\section*{Gate-delay scaling with separate length and voltage factors}

\subsection*{Model and conventions}

One n-channel transistor discharges one capacitor. The channel has length $L$, width $W$ and gate capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. The source is grounded. The load on the drain is a constant capacitance equal to that of an identical gate, $C=C_{ox}WL$, initially charged to the supply voltage $V$. At $t=0$ the gate steps from $0$ to $V$. The threshold obeys $0<V_T<V$; write $V_o=V-V_T$ and $g=V_o/V$. The intrinsic delay is defined as
\begin{equation}
\tau=\frac{CV}{I_{sat}},
\end{equation}
with $I_{sat}$ the saturation current at gate voltage $V$.

Premises:
\begin{itemize}
\item Gradual channel, drift current, no body effect. At distance $z$ from the source the channel potential is $\phi(z)$ and the mobile charge per area has magnitude $C_{ox}(V_o-\phi)$.
\item The current follows the terminal voltages instantaneously.
\item Beyond the drain voltage at which the current peaks, the current keeps its peak value $I_{sat}$.
\item The carrier speed in the field $E=d\phi/dz$ is
\begin{equation}\label{eq:law}
v(E)=\frac{\mu E}{1+E/E_c},\qquad E_c=\frac{v_s}{\mu},
\end{equation}
with constant mobility $\mu$ and saturation velocity $v_s$.
\end{itemize}

Scaling divides $L$, $W$, $t_{ox}$ by $k$ and both $V$ and $V_T$ by $u$. The parameters $\varepsilon_{ox}$, $\mu$, $v_s$ stay fixed. Primes mark scaled quantities:
\begin{equation}
C_{ox}'=kC_{ox},\qquad C'=\frac{C}{k},\qquad V_o'=\frac{V_o}{u},\qquad g'=g .
\end{equation}
Constant-voltage scaling is $u=1$; constant-field scaling is $u=k$. The quantity sought is the delay ratio $r=\tau'/\tau$.

\subsection*{Saturation current}

The current is the same at every $z$:
\begin{equation}\label{eq:channel}
I=WC_{ox}(V_o-\phi)\,v(E).
\end{equation}
Insert \eqref{eq:law}, multiply by $1+E/E_c$, and integrate from the source to the drain, where $\phi=V_D$:
\begin{equation}\label{eq:iv}
I=\frac{W\mu C_{ox}V_o^2}{L}\,\frac{y-y^2/2}{1+xy},\qquad
y=\frac{V_D}{V_o},\qquad x=\frac{V_o}{E_cL}.
\end{equation}
The condition $dI/dy=0$ reads $1-y-xy^2/2=0$. Its positive root is
\begin{equation}
y_s=\frac{2}{1+s},\qquad s=\sqrt{1+2x},
\end{equation}
and the peak current is
\begin{equation}\label{eq:isat}
I_{sat}=\frac{W\mu C_{ox}V_o^2}{2L}\,y_s^2
=WC_{ox}V_o\,v_s\,\frac{s-1}{s+1}.
\end{equation}
The parameter $x$ selects the regime.
\begin{itemize}
\item Mobility-limited, $x\to0$: $I_{sat}\to W\mu C_{ox}V_o^2/2L$, which scales by $k/u^2$.
\item Fully velocity-saturated, $x\to\infty$: $I_{sat}\to WC_{ox}V_ov_s$, which scales by $1/u$.
\end{itemize}

\subsection*{Delay and its scaling}

Divide the charge $CV$ by each limiting current. The width and the oxide capacitance cancel:
\begin{equation}
\tau_\mu=\frac{2L^2}{g\mu V_o},\qquad
\tau_v=\frac{L}{g\,v_s},\qquad x=\frac{2\tau_v}{\tau_\mu}.
\end{equation}
Since $g$ is invariant,
\begin{equation}\label{eq:limits}
\boxed{\;\frac{\tau_\mu'}{\tau_\mu}=\frac{u}{k^2},\qquad
\frac{\tau_v'}{\tau_v}=\frac{1}{k}\;}
\end{equation}
In the saturated limit charge and current both carry the factor $1/u$, so $u$ drops out.

For arbitrary $x$, \eqref{eq:isat} gives
\begin{equation}\label{eq:tau}
\tau=\frac{\tau_\mu}{y_s^2}
=\frac14\left(\sqrt{\tau_\mu}+\sqrt{\tau_\mu+4\tau_v}\right)^2 .
\end{equation}
Scaling sends $x$ to $x'=kx/u$. Hence
\begin{equation}\label{eq:ratio}
r=\frac{u}{k^2}\left[\frac{1+\sqrt{1+2kx/u}}{1+\sqrt{1+2x}}\right]^2 .
\end{equation}
Consequences:
\begin{itemize}
\item For $x\to0$ the squared bracket tends to $1$ and $r\to u/k^2$. For $x\to\infty$ at any fixed $k$ and $u$ it tends to $k/u$ and $r\to1/k$.
\item Expression \eqref{eq:tau} increases with both $\tau_\mu$ and $\tau_v$ and is homogeneous of degree one in them. Therefore $r$ lies between $u/k^2$ and $1/k$.
\item For $u=k$ the two bounds coincide, and $r=1/k$ at every $x$.
\end{itemize}
For a small scaling step, differentiate \eqref{eq:ratio} at $k=u=1$:
\begin{equation}\label{eq:local}
\frac{\partial\ln r}{\partial\ln k}=-\left(1+\frac1s\right),\qquad
\frac{\partial\ln r}{\partial\ln u}=\frac1s .
\end{equation}

\subsection*{The switching transient}

The output obeys $C\,dV_D/dt=-I$. Let $t_{50}$ be the time at which $V_D=V/2$, that is $y=y_h=1/(2g)$. The discharge starts at $y=1/g>y_s$, so it begins at the constant current $I_{sat}$. If $y_s\le y_h$, the device is still saturated at the midpoint and $t_{50}=\tau/2$.

If $y_s>y_h$, saturation ends at $t=\tau(1-gy_s)$. After that, \eqref{eq:iv} in partial fractions gives
\begin{equation}
dt=-\frac{g\tau_\mu}{2}\left[\frac1y+\frac{s^2}{2-y}\right]dy .
\end{equation}
Integrate from $y_s$ to $y_h$ and use $\tau_\mu=y_s^2\tau$:
\begin{equation}\label{eq:t50}
\frac{t_{50}}{\tau}=1-gy_s+\frac{gy_s^2}{2}
\left[\ln\frac{y_s}{y_h}+s^2\ln\frac{2-y_h}{2-y_s}\right].
\end{equation}
For $x\to0$ the ratio $t_{50}/\tau$ tends to $1-g+(g/2)\ln(4g-1)$ if $g>1/2$, and equals $1/2$ otherwise. For $x\to\infty$, $y_s\to0$ and the ratio is $1/2$. These values are invariant under scaling, so in both limits $t_{50}$ scales by the factors \eqref{eq:limits}.

\subsection*{Numbers: a constant-voltage shrink}

Shrink $L$ from 3 $\mu$m to 2 $\mu$m at $V=5$ V, so that $k=1.5$ and $u=1$. The model device before the shrink has these assumed parameters: $W=6$ $\mu$m, $t_{ox}=60$ nm, $\varepsilon_{ox}=4\,\varepsilon_0$, $V_T=1$ V, $\mu=500$ cm$^2$/(V\,s) and $v_s=100$ $\mu$m/ns. They give $E_c=2$ V/$\mu$m and $g=0.80$.

The table lists the model's values, with the constant-field shrink for comparison. In all three columns $y_s>y_h$, so \eqref{eq:t50} applies.

\begin{center}
\begin{tabular}{lccc}
\hline
 & original & shrunk, $u=1$ & shrunk, $u=k$ \\
\hline
$L$ ($\mu$m) & 3 & 2 & 2 \\
$V$ (V) & 5.00 & 5.00 & 3.33 \\
$x$ & 0.667 & 1 & 0.667 \\
$y_sV_o$ (V) & 3.17 & 2.93 & 2.11 \\
$C$ (fF) & 10.6 & 7.08 & 7.08 \\
$I_{sat}$ (mA) & 0.296 & 0.380 & 0.197 \\
$\tau_\mu$ (ps) & 112.5 & 50.0 & 75.0 \\
$\tau_v$ (ps) & 37.5 & 25.0 & 25.0 \\
$\tau$ (ps) & 179.7 & 93.3 & 119.8 \\
$t_{50}$ (ps) & 90.1 & 46.7 & 60.1 \\
\hline
\end{tabular}
\end{center}

At constant voltage the limiting factors are $1/k^2=0.444$ and $1/k=0.667$. The model gives $r=0.519$, between them, and $t_{50}'/t_{50}=0.518$. For the same $k$ and $u$, starting values $x=0.01$, $1$ and $100$ in \eqref{eq:ratio} give $r=0.447$, $0.536$ and $0.650$, running from one limit toward the other.

The delay ratio $r$ of \eqref{eq:ratio} is plotted against the starting value of $x$ at $k=1.5$, for $u=1$, $u=\sqrt{k}$ and $u=k$. At small $x$ the curves stand apart at their mobility limits $u/k^2$; at large $x$ they merge at $1/k$, the value that the constant-field shrink has throughout. The model device, marked at $x=0.667$, lies in the crossover, where neither limit gives its constant-voltage ratio.

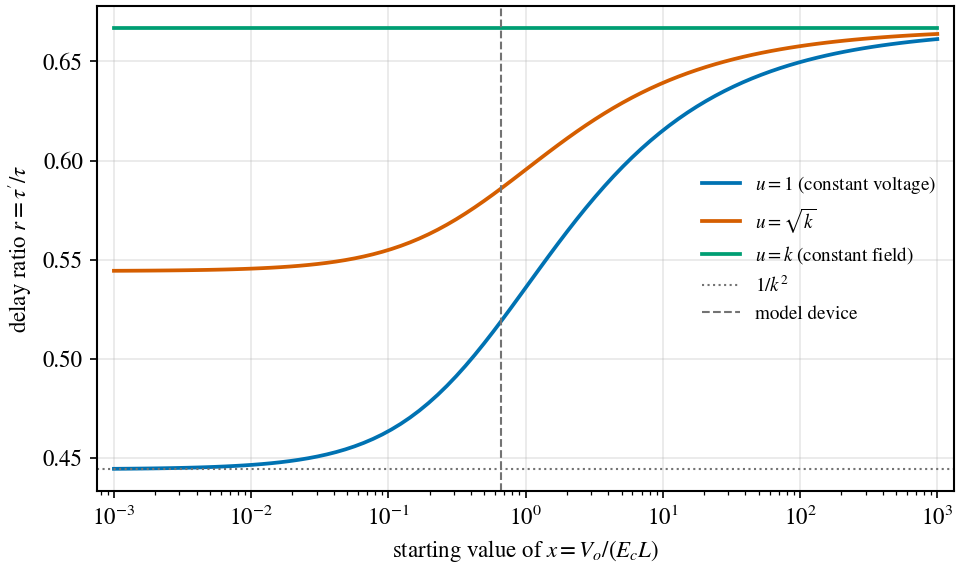

The stored energy $CV^2/2$ scales by $1/(ku^2)$. Keeping the supply at 5 V therefore stores $k^2=2.25$ times the energy of the constant-field shrink. The delay is $1/k=0.667$ times the constant-field delay in the mobility limit, 0.779 times it in the model device, and equal to it in the saturated limit.

\subsection*{Comparison with the general statement}

Keep the other premises and replace \eqref{eq:law} by any increasing speed law $v(E)$ that the scaling leaves unchanged. Let $v_0$ be the carrier speed at the source in saturation. Equation \eqref{eq:channel} at $z=0$ gives $I_{sat}=WC_{ox}V_ov_0$, so
\begin{equation}
\tau=\frac{L}{g\,v_0}.
\end{equation}
With $p=\phi/V_o$, $\zeta=z/L$ and $\bar E=V_o/L$, equation \eqref{eq:channel} becomes
\begin{equation}\label{eq:reduced}
(1-p)\,v\!\left(\bar E\,\frac{dp}{d\zeta}\right)=\frac{I}{WC_{ox}V_o},
\qquad p(0)=0,\quad p(1)=y .
\end{equation}
The right side is thus fixed by $\bar E$ and $y$. Its peak value over $y$ is $v_0$, which is then a function of $\bar E$ alone. Since $\bar E'=k\bar E/u$,
\begin{equation}\label{eq:general}
r=\frac1k\,\frac{v_0(\bar E)}{v_0(k\bar E/u)} .
\end{equation}
The factor $1/k$ comes from the shorter channel; $u$ enters through the change of speed.

For a power law $v=aE^n$ with $n>0$, separate variables in \eqref{eq:reduced}. The current peaks at $y=1$, and $\int_0^1(1-p)^{1/n}dp=n/(n+1)$ gives
\begin{equation}\label{eq:power}
v_0=a\left(\frac{n\bar E}{n+1}\right)^n,\qquad r=\frac{u^n}{k^{1+n}} .
\end{equation}
The case $n=1$, $a=\mu$ is the mobility-limited device, with $r=u/k^2$. The limit $n\to0$, $a=v_s$ is the fully saturated device, with $v_0=v_s$ and $r=1/k$ whatever $u$ is.

For the law \eqref{eq:law}, $v_0=v_s(s-1)/(s+1)$, and \eqref{eq:general} reproduces \eqref{eq:ratio}. Comparing \eqref{eq:local} with \eqref{eq:power} shows that this device responds to a small scaling step as a power law with $n=1/s$. In the constant-voltage shrink above, $1/s$ falls from 0.655 to 0.577. The whole step has $r=k^{-(1+n)}$ with $n=0.616$, between these two values.